\section*{Energy lost in a destructive read: limits and scaling}

\subsection*{Premises and the loss}

I take a cell capacitance $C_s$ at initial voltage $V_c$ and a floating bitline $C_b$ precharged to $V_{\rm pre}$, with $u_0=V_c-V_{\rm pre}>0$. Both capacitors are linear, with their other plates at a common fixed potential, my zero of voltage. The access path stores neither charge nor energy, has no leakage to other nodes, and carries a current $I$ from cell to bitline. The sense amplifier is off, and I omit noise until the last section.

With node voltages $v_s$, $v_b$ and $u=v_s-v_b$, the equations $C_s\dot v_s=-I$ and $C_b\dot v_b=I$ give
\begin{equation}
C_e\dot u=-I,\qquad C_e=\frac{C_sC_b}{C_s+C_b}.
\label{eq:motion}
\end{equation}
The heat released in the path up to time $t$ is therefore
\begin{equation}
E(t)=\int_0^t uI\,dt'=\tfrac12C_e\left[u_0^2-u(t)^2\right].
\label{eq:heat}
\end{equation}
The current law has dropped out. Any path, linear or nonlinear, that completes the equalisation dissipates
\begin{equation}
E_0=\frac12\,\frac{C_sC_b}{C_s+C_b}\,(V_c-V_{\rm pre})^2 .
\end{equation}
For completion it suffices that $I(u)$ be continuous, zero at $u=0$ and positive for $0<u\le u_0$, since $u$ then cannot stall above zero. Charge conservation leaves both nodes at $V_{\rm pre}+\Delta V$, with signal $\Delta V=pu_0$ and $p=C_s/(C_s+C_b)$.

For $C_s=10$~fF, $C_b=40$~fF and $u_0=0.55$~V, I get $C_e=8$~fF, $\Delta V=110$~mV and $E_0=1.21$~fJ.

\subsection*{Dimensions}

With capacitance, voltage and time as base dimensions, a constant resistance $R$ is a time divided by a capacitance. None of $E_0$, $C_s$, $C_b$, $u_0$ contains time, so no dimensionless group formed with them can contain $R$. Hence $E_0=C_su_0^2f(r)$, with $r=C_s/C_b$. A finite observation time adds the group $t/(RC_e)$. A nonlinear path with voltage scale $w$ adds $u_0/w$, which by Eq.~\eqref{eq:heat} affects the heat through the remaining difference $u(t)$.

\subsection*{Capacitance ratio}

Here $f=1/[2(1+r)]$, and the geometric series gives
\begin{equation}
E_0=\begin{cases}
\tfrac12C_su_0^2\,[1-r+O(r^2)], & r\ll1,\\[2pt]
\tfrac12C_bu_0^2\,[1-r^{-1}+O(r^{-2})], & r\gg1.
\end{cases}
\end{equation}
The smaller capacitor sets the loss. The leading terms cross at $r=1$, where $E_0$ is half of either. At my $r=0.250$ the leading term is 1.51~fJ. The first correction brings it to 1.13~fJ, below $E_0$ by the fraction $r^2$, or 6.25\%.

If I fix the signal instead of $u_0$, then $u_0=\Delta V(1+1/r)$ and
\begin{equation}
E_0=\tfrac12C_b\,\Delta V^2\left(1+\frac1r\right).
\end{equation}
At fixed $C_b$ this grows as $1/r$ for small cells and approaches a floor of 0.242~fJ for large ones. Halving my cell at unchanged signal requires $u_0=0.990$~V and costs 2.18~fJ.

\subsection*{Time and nonlinearity}

I assume a square-law n-channel transistor with gain $K$, constant threshold $V_{\rm th}$ and constant gate voltage $V_G$:
\begin{equation}
I=\frac K2\left[(V_G-V_{\rm th}-v_b)_+^2-(V_G-V_{\rm th}-v_s)_+^2\right],
\label{eq:fet}
\end{equation}
where $(z)_+=\max(z,0)$. Define the initial overdrive $a=V_G-V_{\rm th}-V_{\rm pre}$ and $w=a-\Delta V$. Charge conservation makes the two arguments $w+pu$ and $w-(1-p)u$. For $a\ge u_0$ neither is negative, so $I=K[wu-(\tfrac12-p)u^2]$. Equation~\eqref{eq:motion} then has the solution
\begin{equation}
\frac{u}{u_0}=\frac1{b+(1-b)e^{s}},\qquad
s=\frac t\tau,\quad \tau=\frac{C_e}{Kw},\quad
b=\left(\tfrac12-p\right)\frac{u_0}{w}.
\end{equation}
Since $w\ge(1-p)u_0$, I have $b<1/2$. The nonlinearity vanishes at $r=1$ and as $u_0/w\to0$, leaving a resistor $R=1/(Kw)$. Substitution in Eq.~\eqref{eq:heat} gives
\begin{equation}
\frac{E(t)}{E_0}=\begin{cases}
2(1-b)s-(1-b)(2-3b)s^2+O(s^3), & s\to0,\\[2pt]
1-e^{-2s}/(1-b)^2+O(e^{-3s}), & s\to\infty.
\end{cases}
\end{equation}
The early heat is proportional to $K$; the late heat loses its dependence on $K$ exponentially. I place the crossover where half the energy is spent, $u=u_0/\sqrt2$:
\begin{equation}
\frac{t_{1/2}}{\tau}=\ln\frac{\sqrt2-b}{1-b}
=\frac{\ln2}{2}+\left(1-\frac1{\sqrt2}\right)b+O(b^2).
\end{equation}
With assumed values $K=0.05$~mA/V$^2$ and $a=1$~V, the model has $\tau=180$~ps, $b=0.185$ and $t_{1/2}=73.9$~ps. A resistor with the same $\tau$ needs 62.3~ps. Both end at $E_0$.

Compared with a resistor of the same $\tau=180$~ps, the transistor releases its heat slightly later, while doubling its gain $K$ halves the time it needs. I plot $E(t)$ for these three paths at fixed $C_s=10$~fF, $C_b=40$~fF and $u_0=0.55$~V, with $a=1$~V for both transistors. The curves rise at different rates but approach the same $E_0=1.21$~fJ.

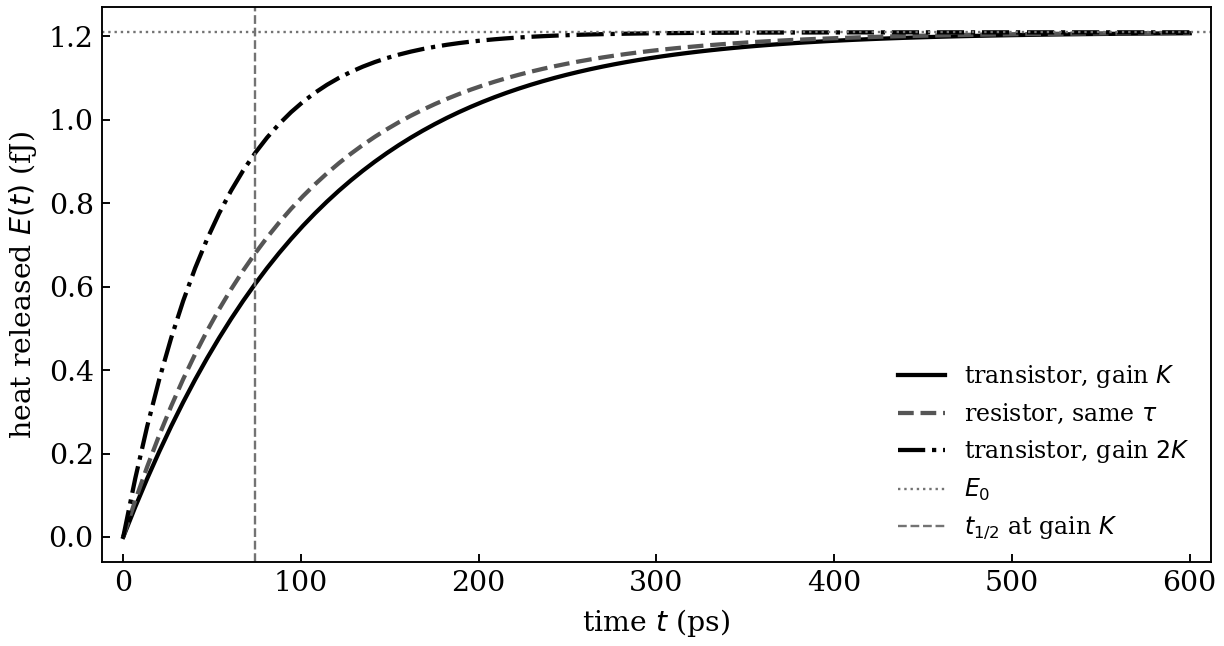

\subsection*{Weak gate drive}

For $\Delta V\le a<u_0$ the transistor starts in saturation, but Eq.~\eqref{eq:fet} stays positive for $u>0$, so the loss is still $E_0$. For $0<a<\Delta V$ the current dies as the bitline approaches $V_G-V_{\rm th}$. The transferred charge tends to $C_ba$, leaving $u=u_0(1-x)$ with $x=a/\Delta V$. Thus
\begin{equation}
E(\infty)=E_0\,x(2-x),\qquad 0<x<1.
\end{equation}
For small $x$ this is $C_bau_0$, the charge times the initial drop, with relative correction $-x/2$. It joins the plateau at $x=1$ with a deficit $E_0(1-x)^2$. The crossover is therefore at an overdrive of 110~mV, and $K$ is absent on both sides. An assumed $a=50$~mV gives 0.850~fJ in the model.

\subsection*{Small initial difference}

Finally I let the path be a resistor in a bath at temperature $T$, starting from a sharply defined $u_0$. At conserved total charge $Q$ the stored energy is
\begin{equation}
U=\frac{Q^2}{2(C_s+C_b)}+\tfrac12C_eu^2 .
\end{equation}
Classical equipartition leaves a mean $k_BT/2$ in the second term, so the mean net heat delivered to the bath is
\begin{equation}
\langle E\rangle=E_0-\tfrac12k_BT=E_0\left(1-\frac{u_*^2}{u_0^2}\right),
\qquad u_*=\sqrt{\frac{k_BT}{C_e}},
\end{equation}
again independent of $R$. For $u_0\gg u_*$ I recover $E_0$; below $u_*$ the capacitors on average draw energy from the bath. At $T=300$~K the crossover is $u_*=0.720$~mV, and the correction to my 1.21~fJ is 1.7 parts per million.